Dear colleague,

In your amorphous indium zinc oxide transistor at 220 K, let the electrons induced by the gate sit mostly in an exponential tail of localised states with characteristic temperature $T_t>T$. For a thick film the effective mobility then follows
\begin{equation}
\mu_{\mathrm{eff}}\propto (V_G-V_T)^{2(T_t/T-1)} .
\label{eq:law}
\end{equation}
I derive this twice, first from the electrostatic potential and then from a minimum of the free energy. Both routes also give the prefactor.

\section*{Conventions and common premises}

The depth $x\ge 0$ is measured from the gate insulator into the film, which is taken as semi-infinite. The elementary charge is $q>0$, the film's permittivity is $\varepsilon$, and $Q>0$ is the magnitude of the electron charge per area. The drain voltage is small enough for $Q$ to be uniform along the channel. The gate sets
\begin{equation}
Q=C_i(V_G-V_T),
\label{eq:gate}
\end{equation}
with $C_i$ the insulator capacitance per area and $V_T$ a constant at each temperature.

Write $\zeta=E_F-E_C$ for the Fermi level relative to the local band edge, and
\begin{equation}
m=\frac{T_t}{T}>1 .
\end{equation}
The tail has the density of states $(N_t/kT_t)\exp[(E-E_C)/kT_t]$, taken at all energies, and each state holds one electron. With $y=(E-E_F)/kT$, Fermi occupation gives the trapped density
\begin{equation}
n_t=\frac{N_t}{m}\,e^{\zeta/kT_t}\int_{-\infty}^{\infty}\frac{e^{y/m}}{1+e^{y}}\,dy
=A\,e^{\zeta/kT_t},\qquad
A=N_t\,\frac{\pi/m}{\sin(\pi/m)} .
\label{eq:trap}
\end{equation}
The integral converges at its upper end because $m>1$. The free electrons are non-degenerate, $n_f=N_C\,e^{\zeta/kT}$, with $N_C$ the effective density of band states. Eliminating $\zeta$ gives
\begin{equation}
n_f=N_C\left(\frac{n_t}{A}\right)^{m}.
\label{eq:free}
\end{equation}
The electrostatics counts the trapped charge and leaves out the free charge. The free electrons have a constant mobility $\mu_0$, so the sheet conductance is $G=\mu_0Q_{\mathrm{free}}$, and the effective mobility is defined as
\begin{equation}
\mu_{\mathrm{eff}}=\frac{G}{Q}=\mu_0\,\frac{Q_{\mathrm{free}}}{Q},\qquad
Q_{\mathrm{free}}=q\int_0^\infty n_f\,dx .
\label{eq:def}
\end{equation}

\section*{First route: the potential as variable}

Let $\phi(x)$ be the electrostatic potential. In equilibrium across the film $E_F$ is flat, so $d\zeta=q\,d\phi$. Poisson's equation for the trapped electrons reads
\begin{equation}
\frac{d^2\phi}{dx^2}=\frac{q\,n_t}{\varepsilon}.
\end{equation}
Multiply by $\varepsilon\,d\phi/dx$. The right side becomes $n_t\,d\zeta/dx$, which by \eqref{eq:trap} equals $kT_t\,dn_t/dx$. Field and density both vanish deep in the film, so integration gives
\begin{equation}
\frac{\varepsilon}{2}\left(\frac{d\phi}{dx}\right)^2=kT_t\,n_t .
\label{eq:first}
\end{equation}
Gauss's law at the interface is $Q=\varepsilon\,|d\phi/dx|_{x=0}$. With $n_s=n_t(0)$ it follows that
\begin{equation}
n_s=\frac{Q^2}{2\varepsilon kT_t}.
\label{eq:ns}
\end{equation}

The free charge can now be summed over density instead of depth. From \eqref{eq:trap}, $d\phi=(kT_t/q)\,dn_t/n_t$. The potential falls with depth, so \eqref{eq:first} gives
\begin{equation}
dx=-\frac{1}{q}\sqrt{\frac{\varepsilon kT_t}{2}}\;n_t^{-3/2}\,dn_t .
\end{equation}
Insert this and \eqref{eq:free} into the integral for $Q_{\mathrm{free}}$, with $n_t$ running from $n_s$ at the interface to zero:
\begin{equation}
Q_{\mathrm{free}}
=N_C\sqrt{\frac{\varepsilon kT_t}{2}}\;A^{-m}\int_0^{n_s}n^{m-3/2}\,dn
=\frac{N_C\sqrt{2\varepsilon kT_t}}{2m-1}\;A^{-m}\,n_s^{\,m-1/2}.
\end{equation}
With \eqref{eq:ns} this becomes
\begin{equation}
Q_{\mathrm{free}}=\frac{2\varepsilon kT_t\,N_C}{(2m-1)\,Q}
\left(\frac{Q^2}{2\varepsilon kT_tA}\right)^{m}\propto Q^{2m-1}.
\label{eq:qfree}
\end{equation}
Division by $Q$ yields
\begin{equation}
\mu_{\mathrm{eff}}=\frac{\mu_0}{2m-1}\,\frac{N_C}{A}
\left(\frac{C_i^2(V_G-V_T)^2}{2\varepsilon kT_tA}\right)^{m-1},
\label{eq:mu}
\end{equation}
which is the law \eqref{eq:law} with its prefactor.

\section*{Second route: the profile of least free energy}

Now forget the potential and ask how a fixed number $Q/q$ of trapped electrons per area spreads over depth at temperature $T$. Their local Helmholtz energy density $f(n)$, counted from the band edge, has the derivative $df/dn=\zeta=kT_t\ln(n/A)$ and vanishes for $n=0$. Hence
\begin{equation}
f(n)=kT_t\,n\left[\ln\frac{n}{A}-1\right].
\end{equation}
With no field deep in the film, Gauss's law gives the displacement $D(x)=q\int_x^\infty n\,dx'$. The energy to be minimised per area is
\begin{equation}
\Phi[n]=\int_0^\infty\left[f(n)+\frac{D^2}{2\varepsilon}\right]dx .
\end{equation}
The field energy in the gate insulator depends on $Q$ alone and does not affect the choice of profile.

Introduce the length and the scaled profile
\begin{equation}
\ell=\frac{2\varepsilon kT_t}{qQ},\qquad
n(x)=\frac{Q}{q\ell}\,s(u),\qquad u=\frac{x}{\ell},\qquad
\int_0^\infty s\,du=1 ,
\end{equation}
and let $S(u)=\int_u^\infty s\,dv$, so that $D=QS$. Then
\begin{equation}
\Phi=\frac{kT_tQ}{q}\left[\ln\frac{Q}{q\ell A}-1+J[s]\right],\qquad
J[s]=\int_0^\infty\left(s\ln s+S^2\right)du .
\end{equation}
The functional $J$ contains neither $Q$ nor any material parameter.

Its minimum can be found without a differential equation. Compare $s$ with $p(u)=(1+u)^{-2}$, which is also normalised. The inequality $\ln z\ge 1-1/z$ with $z=s/p$ gives
\begin{equation}
\int_0^\infty s\ln\frac{s}{p}\,du\ \ge\ \int_0^\infty(s-p)\,du=0 ,
\end{equation}
with equality for $s=p$ alone, apart from isolated points. Since $\ln(1+u)=\int_0^u dv/(1+v)$, exchanging the order of integration gives
\begin{equation}
\int_0^\infty s\ln p\,du=-2\int_0^\infty s\ln(1+u)\,du=-2\int_0^\infty\frac{S}{1+u}\,du .
\end{equation}
Together these two relations and a completed square yield
\begin{equation}
J[s]\ \ge\ \int_0^\infty\left(S-\frac{1}{1+u}\right)^2du-\int_0^\infty\frac{du}{(1+u)^2}\ \ge\ -1 .
\end{equation}
For $s=p$ one has $S=1/(1+u)$, and both inequalities become equalities. The profile of least free energy is therefore
\begin{equation}
n_t(x)=\frac{Q}{q\ell}\,\frac{1}{(1+x/\ell)^2}
=\frac{Q^2}{2\varepsilon kT_t}\,\frac{1}{(1+x/\ell)^2}.
\label{eq:profile}
\end{equation}

More gate charge raises the interface density as $Q^2$ and compresses the layer as $1/Q$. The free charge follows by integration over depth:
\begin{equation}
Q_{\mathrm{free}}=qN_C\left(\frac{Q^2}{2\varepsilon kT_tA}\right)^m
\int_0^\infty\frac{dx}{(1+x/\ell)^{2m}}
=\frac{qN_C\,\ell}{2m-1}\left(\frac{Q^2}{2\varepsilon kT_tA}\right)^m .
\end{equation}
Inserting $\ell$ reproduces \eqref{eq:qfree}, and hence \eqref{eq:mu}. The exponent can be read off directly: the density factor supplies $Q^{2m}$, the layer width supplies $Q^{-1}$, and the division by $Q$ in \eqref{eq:def} leaves $Q^{2m-2}$.

\section*{What this means for your plots}

If you extract the mobility from the transconductance instead, the definition is
\begin{equation}
\mu_{\mathrm{FE}}=\frac{1}{C_i}\frac{dG}{dV_G}=\mu_0\frac{dQ_{\mathrm{free}}}{dQ}=(2m-1)\,\mu_{\mathrm{eff}} .
\end{equation}
The prefactor changes and the exponent stays. A plot of $\ln\mu$ against $\ln(V_G-V_T)$ has the slope $p_\mu=2(T_t/T-1)$ for either definition, so
\begin{equation}
T_t=T\left(1+\frac{p_\mu}{2}\right).
\end{equation}
If $T_t$ does not depend on temperature, slopes taken at two temperatures must return the same $T_t$.

For a model film take an assumed $T_t$ of 400 K. At 220 K the exponent is 1.64, and doubling $V_G-V_T$ multiplies the mobility by 3.11. At 300 K the exponent is 0.667 and the factor is 1.59.

The prefactor needs more parameters. I assume $N_t$ = 0.1 nm$^{-3}$, $N_C$ = 0.005 nm$^{-3}$, $\mu_0$ = 20 cm$^2$/(V\,s), a relative permittivity of 10 for the film and one of 4 for the gate insulator. The insulator is 100 nm thick, the film 50 nm, and $V_G-V_T$ is 10 V. At 220 K the model then gives:
\begin{itemize}
\item a layer length $\ell$ of 1.7 nm;
\item a free share $Q_{\mathrm{free}}/Q$ of 0.13\%;
\item an effective mobility of 0.026 cm$^2$/(V\,s).
\end{itemize}

The same numbers test the premises within the model. By \eqref{eq:free}, $n_f/n_t$ grows with $n_t$ and is largest at the interface, where it is 0.34\%; the charge is indeed mostly trapped. The Fermi level at the interface lies 4.8 $kT$ below the band edge. In the semi-infinite profile \eqref{eq:profile} a fraction $1/(1+d/\ell)$ of the trapped charge lies deeper than $d$, which is 3.3\% for the stated film thickness. Finally, \eqref{eq:trap} and \eqref{eq:ns} show that doubling $Q$ raises the surface potential by $(2kT_t/q)\ln 2$, or 48 mV. Reaching the stated overdrive from half its value takes 5.0 V across the insulator, so the drift of $V_T$ over this step is the smaller voltage by far.

The mobility of the model film rises along a straight line at each temperature, more steeply at 220 K than at 300 K. Plotted is $\mu_{\mathrm{eff}}$ from \eqref{eq:mu} against $V_G-V_T$, both on logarithmic axes. The tail temperature $T_t$ = 400 K and the other film and insulator parameters are held at the values above, with the same $N_C$ and $\mu_0$ at both temperatures.

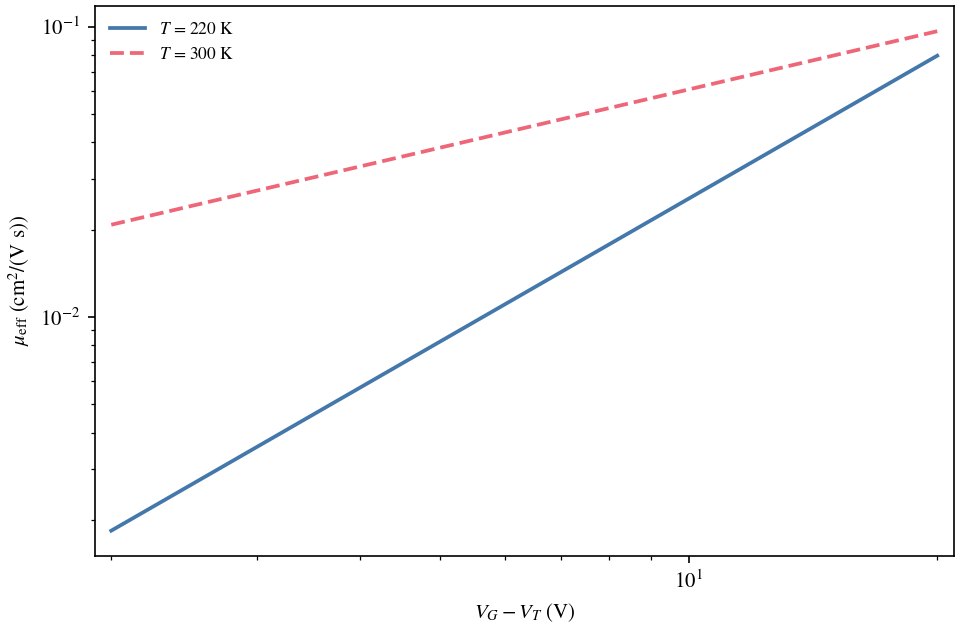

\section*{What each route assumes}

Both routes use the common premises: the exponential tail with $T_t>T$, non-degenerate free electrons whose charge is left out of the electrostatics, a semi-infinite film without other space charge, constant $\mu_0$, and the gate relation \eqref{eq:gate}. Both also use Gauss's law.

The first route assumes in addition that the Fermi level is flat across the film, that the potential obeys Poisson's equation at every depth, and that field and density vanish together deep inside.

The second route assumes that the trapped electrons have a local free energy density, and that they take the profile of least total free energy at fixed $Q$ and $T$. The profiles compared have finite field energy and a finite integral of $s\ln s$. A flat Fermi level is not put in: it follows, because the profile \eqref{eq:profile} satisfies Poisson's equation with $d\zeta=q\,d\phi$.